\section*{Reading non-parabolicity from donor lines}

A model donor in GaN has an isotropic conduction band with
\begin{equation}
E(1+\alpha E)=T,\qquad T=\frac{\hbar^2k^2}{2m^*},
\end{equation}
where $E$ is measured from the band edge. With $k\to-i\nabla$, the envelope Hamiltonian to first order in $\alpha$ is
\begin{equation}
H=T+V-\alpha T^2,\qquad V=-\frac{2Ra}{r}.
\end{equation}
Here $R$ is the effective Rydberg and $a$ the effective Bohr radius. The model has no other terms.

Two transition energies, made up for this exercise and rounded to the last digit shown, are
\begin{equation}
D_s(1s\to2s)=23.27\ \text{meV},\qquad D_p(1s\to2p)=23.44\ \text{meV}.
\end{equation}
Find $R$ and $\alpha$.

\subsection*{Step 1: the level shifts}

\textbf{Predict:} does the correction raise or lower the levels?

It lowers them for $\alpha>0$, because $\langle T^2\rangle>0$. Since $T^2$ is rotationally invariant, it does not mix different $l$ within a shell. The unperturbed states obey $T\psi=(E_n-V)\psi$ with $E_n=-R/n^2$, so
\begin{equation}
\langle T^2\rangle=E_n^2-2E_n\langle V\rangle+\langle V^2\rangle .
\end{equation}
Insert $\langle V\rangle=2E_n$ and $\langle r^{-2}\rangle=2/[a^2n^3(2l+1)]$:
\begin{equation}
\Delta E_{nl}=-\alpha\langle T^2\rangle=-\frac{\alpha R^2}{n^4}\left[\frac{8n}{2l+1}-3\right].
\end{equation}
With $q=\alpha R^2$, the shifts are $-5q$ for $1s$, $-\tfrac{13}{16}q$ for $2s$ and $-\tfrac{7}{48}q$ for $2p$.

\subsection*{Step 2: inversion}

\textbf{Predict:} which combination of the data is free of the unperturbed energies?

It is the difference, because $2s$ and $2p$ share $E_2$:
\begin{equation}
D_p-D_s=\tfrac23q,\qquad D_s=\tfrac34R+\tfrac{67}{16}q .
\end{equation}
Hence
\begin{equation}
q=\tfrac32(D_p-D_s),\qquad R=\tfrac43D_s-\tfrac{67}{12}q,\qquad \alpha=\frac{q}{R^2}.
\end{equation}
The data give $q=0.255$ meV, $R=29.60$ meV and $\alpha=0.291\ \text{eV}^{-1}$. The $1s$ level is deepened by $5q=1.28$ meV.

\subsection*{Step 3: errors}

Rounding permits an error of up to $u=0.005$ meV in each datum.

\textbf{Predict:} which signs of the two errors harm $\alpha$ most?

Opposite signs. For positive $q$ and $R$, raising $D_p$ raises $q$ and lowers $R$, so $\alpha$ grows; raising $D_s$ does the reverse. Take $\delta D_p=u$ and $\delta D_s=-u$:
\begin{equation}
\delta q=3u,\qquad \delta R=-\left(\tfrac43+\tfrac{67}{4}\right)u .
\end{equation}
These are also the largest errors of $q$ and $R$ in magnitude: $0.015$ meV and $0.09$ meV. To first order in $u$,
\begin{equation}
\frac{\delta\alpha}{\alpha}=\frac{\delta q}{q}-\frac{2\,\delta R}{R}
=\frac{3u}{q}+\frac{2u}{R}\left(\tfrac43+\tfrac{67}{4}\right).
\end{equation}
The first term contributes $5.88$\,\% and the second $0.611$\,\%. Evaluating $\alpha$ at the two extreme pairs of data, without linearising, gives
\begin{equation}
0.272\ \text{eV}^{-1}\le\alpha\le 0.310\ \text{eV}^{-1}.
\end{equation}

\subsection*{Step 4: a band-structure check}

\textbf{Predict:} what $\alpha$ follows from two band edges separated by $E_g$ and coupled by $Pk$, with no other $k$ dependence?

The secular equation is $E(E+E_g)=P^2k^2$. Dividing by $E_g$ gives the assumed dispersion with $\alpha=1/E_g$. The compiled GaN gap of $3.44$ eV at $300$ K (Wing, 2021) yields $0.291\ \text{eV}^{-1}$. This lies inside the interval, so the exercise data are compatible with the two-band value.

The bounds on $\alpha$ move apart steadily as the permitted rounding error $u$ grows. They are plotted without linearising, with the recorded energies held at $D_s=23.27$ meV and $D_p=23.44$ meV. At the exercise's $u=0.005$ meV, marked by the vertical line, the two-band value lies between them, but coarser data would test it much less sharply.

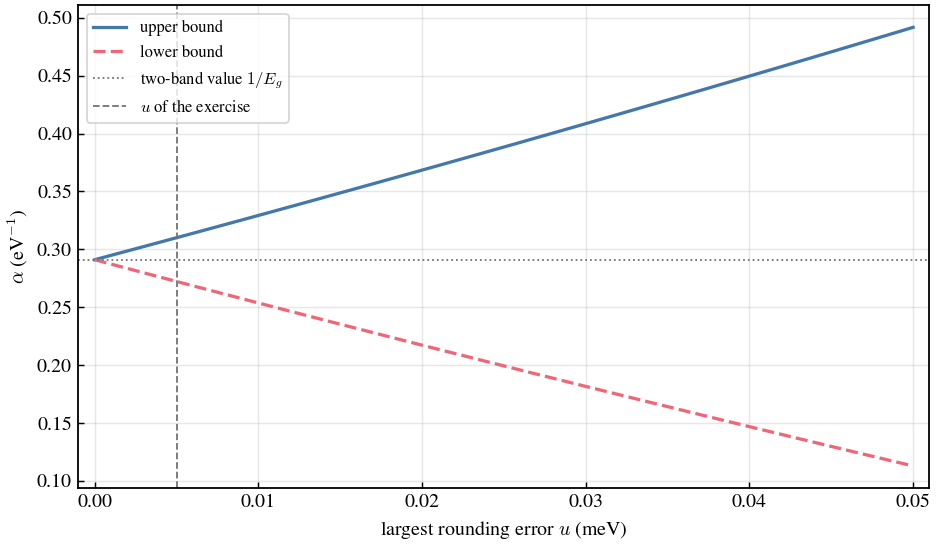

